# Deciding whether a 4D double rotation can preserve a lattice

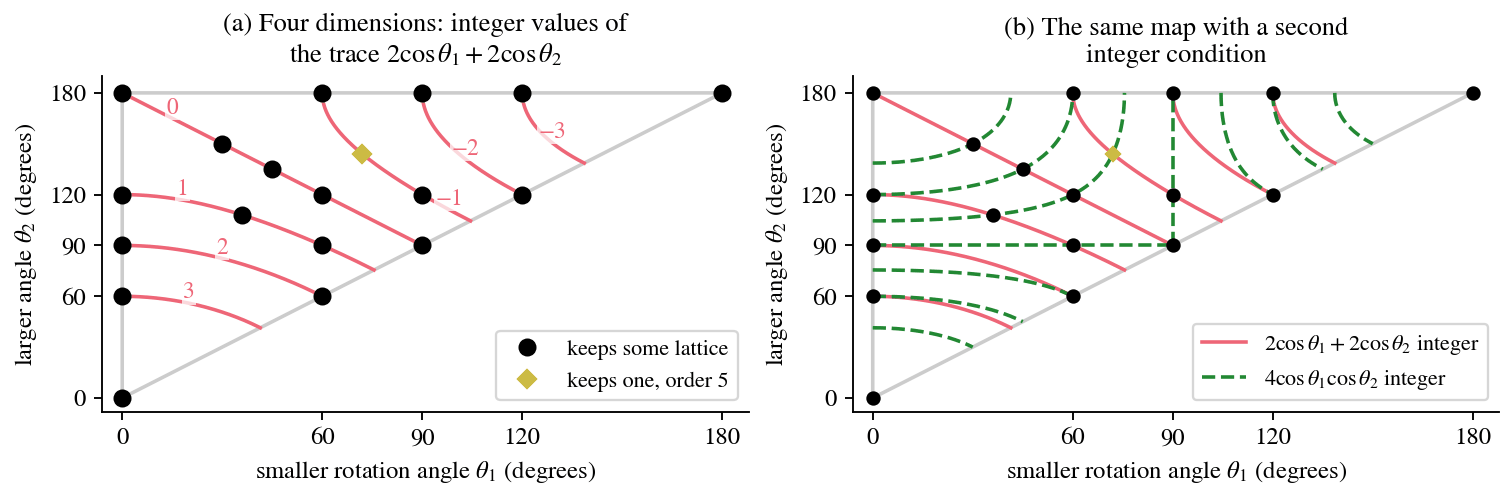

You can decide with the trace alone if one of your two angles is 0° or 180°. The other may then lie anywhere from 0° to 180°. For any other pair, check a second number.

Write $u=2\cos\theta_1$ and $v=2\cos\theta_2$, where the angles are the turns in two perpendicular planes. The solid curves mark integer $t=u+v$, the dashed ones integer $p=uv$. A rotation that maps a lattice onto itself needs both, because its characteristic polynomial

$$x^4-t\,x^3+(p+2)\,x^2-t\,x+1$$

must have integer coefficients. Conversely, if both are integers, some lattice is preserved, though not necessarily the one you have in mind.

**Where the trace is enough.** Follow the left and top edges in panel (a). Every solid curve that reaches them does so at a black dot. On the left edge $u=2$, so $t=2+v$ and $p=2v$: an integer $t$ makes $p$ an integer too. On the top edge $v=-2$, and the same reasoning works.

**Where it isn't.** Follow the curve labelled 1 down to the sloping edge. It ends near 75° on both axes, with no dot. The angles are equal there, so $t=1$ means $u=v=\tfrac12$, and $p=\tfrac14$. No lattice allows this rotation, despite its integer trace.

**Now try one inside the triangle.** Go back along that curve to the first dot you meet after leaving the left edge. Read off its two angles and compute $u$ and $v$. Neither is an integer, but you should get $t=1$ and $p=-1$ to within your reading error. In panel (b), a dashed curve passes through the same dot.

For your own case, use the plot to find the candidate, then put the exact angles into $t$ and $p$. Near (0°, 60°) a solid and a dashed curve run so close together that your eye can't separate them reliably; the arithmetic can.